# An electron on a twisting double bond

**The claim:** twist the double bond of ethylene far enough and, well before 90°, the triplet becomes the ground state, because the weakened bond can no longer pay for the repulsion between two paired electrons.

To test it, follow the spin-up π electron of the molecule. It has two carbon p orbitals to live in and one companion, which has spin down in the singlet. The curves come from a model of just these two electrons, with repulsion included and the bond length fixed. Twisting weakens the hopping between the carbons as the cosine of the angle. "Exact" means that the model is solved without further approximation.

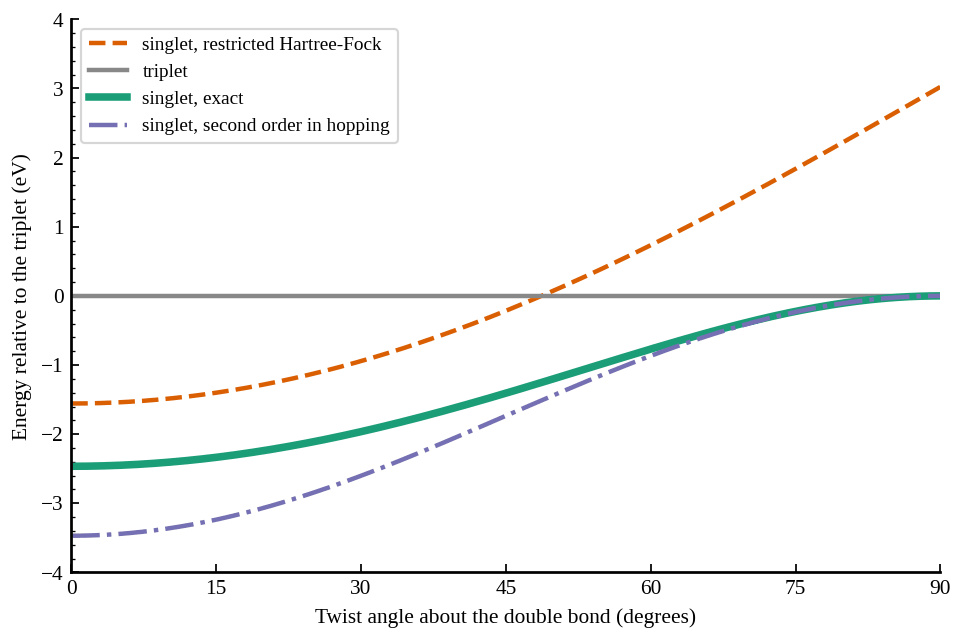

The claim has a curve on its side. Follow the dashed orange line to where it crosses the grey one, and note the angle. Now go straight down from the crossing to the teal curve. The exact singlet is still bound there relative to the triplet, by about half of what it had in the flat molecule. Further right, the teal curve rises towards grey but never passes above it.

## What the orange electron is made to do

In the restricted Hartree-Fock singlet, both electrons occupy the same bonding orbital, spread equally over the two carbons. Our electron therefore takes no notice of where its companion is. Half the time, the two are found on the same carbon, at every angle.

That indifference has a price, and the right edge of the figure shows it. At 90° hopping has vanished, so nothing is left in the orange energy but the repulsion paid for sharing a carbon half the time. The curve ends at about 3.0 eV. Putting both electrons on one carbon for certain must then cost twice that, about 6.0 eV more than keeping them apart.

The left edge gives the hopping strength. From 90° to 0° the orange curve falls by about 4.6 eV, which is the gain of two electrons that each lower their energy by the hopping strength $t$. In the flat molecule, then, $t \approx 2.3$ eV. The orange crossing marks the angle at which this gain, $2t$, has shrunk to the fixed 3.0 eV price. It is the point where an electron that cannot avoid its companion would do better in the triplet.

## What the electron does when it may choose

In the exact singlet, the electron can adjust how often it visits an occupied carbon. Let $G$ be the depth of the teal curve below grey, and $R \approx 3.0$ eV the height at which orange ends. Mixing the "one on each carbon" state with the "both on one carbon" state gives the probability of finding the two together:

$$p = \frac{G}{2(R+G)}$$

Read the teal curve at three angles:

- **At 0°**, $G \approx 2.5$ eV, so $p \approx 2.5/11 \approx 0.23$. Even in the flat molecule, the electron shares a carbon less than half as often as the orange picture demands.
- **At 60°**, $G \approx 0.8$ eV, so $p \approx 0.8/7.6 \approx 0.11$. Hopping has halved, and so, roughly, has the sharing.
- **At 90°**, $G = 0$ and $p = 0$. The electron stays on one carbon while its companion stays on the other.

The repulsion bill thus shrinks along with the bond. This is what the claim leaves out: it lets the gain from hopping fade while holding the cost of pairing fixed.

The grey line explains why any advantage remains for the singlet. With parallel spins, the Pauli principle forbids our electron to enter the p orbital that its companion occupies. The triplet avoids the repulsion completely, but it also gains nothing from hopping. With opposite spins, a brief visit is allowed, and even a rare visit lowers the energy.

## The last part of the twist

Compare how the curves arrive at 90°. Orange comes in on a steep slope, while teal flattens out. For the orange electron the gain is proportional to $t$. For the exact one, the visits themselves become rare as $t$ falls, so the gain is proportional to $t^2$:

$$G \approx \frac{4t^2}{6.0\ \text{eV}}$$

This is the dash-dotted curve. At 75°, $t \approx 2.3 \times \cos 75^\circ \approx 0.60$ eV, which gives $G \approx 0.24$ eV, and there the dash-dotted and teal curves are nearly indistinguishable. Towards 0° they separate, because visits are no longer rare and the formula overstates what they bring.

The same $t^2$ law couples neighbouring spins in many antiferromagnetic insulators. Near the end of the twist, the double bond has become a pair of localised spins that prefer to be opposite.

The claim keeps a foothold only at the right edge itself. The model omits the direct exchange between the two p orbitals and the response of the other electrons, so singlet and triplet meet exactly at 90°. In a real molecule, such small terms decide the order there. They do not rescue the crossing in the middle of the figure, which belongs to an electron that was never allowed to keep its distance.

The run behind this took 0.26 s on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs.
